Suppose you want a surface whose pattern of tilted atom pairs stays ordered at room temperature. How strong must the couplings be? A plot like this answers by comparing two curves at one temperature.

The model is a lattice of dimers, as on Si(001), each tilted one way or the other. Neighbours prefer opposite tilts, with coupling $J_y$ along a row and $J_x$ across rows. The solid curves show $K_x=J_x/kT$, the hold of one row on the next. The dashed ones show $K_y^*=-\tfrac12\ln\tanh(J_y/kT)$, which is close to $e^{-2J_y/kT}$ here, the Boltzmann weight of a fault in the alternation along a row.

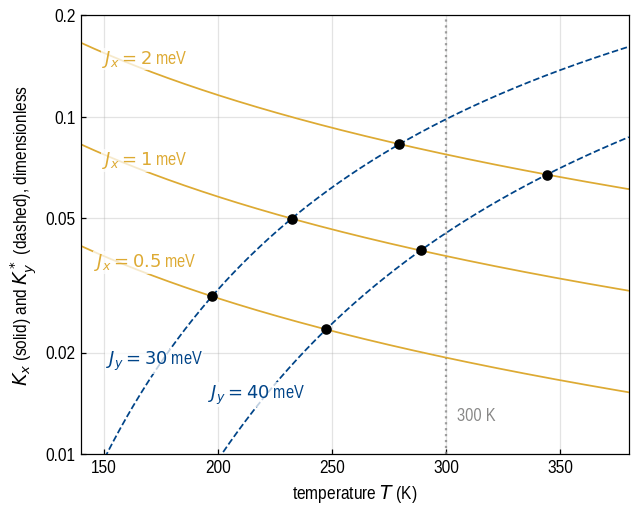

**1. Find the ordered side.** In the exact solution for an infinite lattice, long-range order exists where the solid curve lies above the dashed one. Each black dot is therefore a transition temperature, with order to its left. Now use the dotted line as a filter: only one dot lies to its right. Its two curves name the only drawn pair of couplings that passes the 300 K test.

**2. Turn a height into a coupling.** You aren't restricted to the drawn values of $J_x$. Fix $J_y=40$ meV and follow its dashed curve to the dotted line. The height there, about 0.045, is the $K_x$ you must exceed. With $kT=25.9$ meV,

$$J_x > 0.045\times 25.9\ \text{meV}\approx 1.2\ \text{meV}.$$

**3. Add a margin.** At exactly this value the order vanishes at 300 K. To keep it up to 320 K, read the same dashed curve there: about 0.055. Now $kT=27.6$ meV, so choose $J_x$ above about 1.5 meV.

**4. Decide which coupling to strengthen.** Start from the dot for $J_x=1$, $J_y=30$ meV. Doubling $J_x$ takes you up the same dashed curve to the next dot. Raising $J_y$ by a third takes you along the same solid curve to the other dashed one. Compare where the two moves end on the temperature axis: the second goes further.

The logarithmic scale shows why. Doubling $J_x$ lifts a solid curve by a factor of 2 at every temperature. Adding 10 meV to $J_y$ lowers the dashed curve by about $e^{20\,\text{meV}/kT}$, which is 2.2 at 300 K and grows on cooling. Compare the vertical gap between the dashed curves at the dotted line with the gap at 250 K, where the factor is 2.5.

**5. Choose.** With $J_y=40$ meV, take $J_x$ a little above 1.5 meV. If $J_y$ is stuck at 30 meV, repeat step 2 on the other dashed curve; even the top solid curve falls short at 300 K.

These couplings are round model values, not computed for silicon. For a real surface, diagonal couplings, strain and defects would shift the threshold.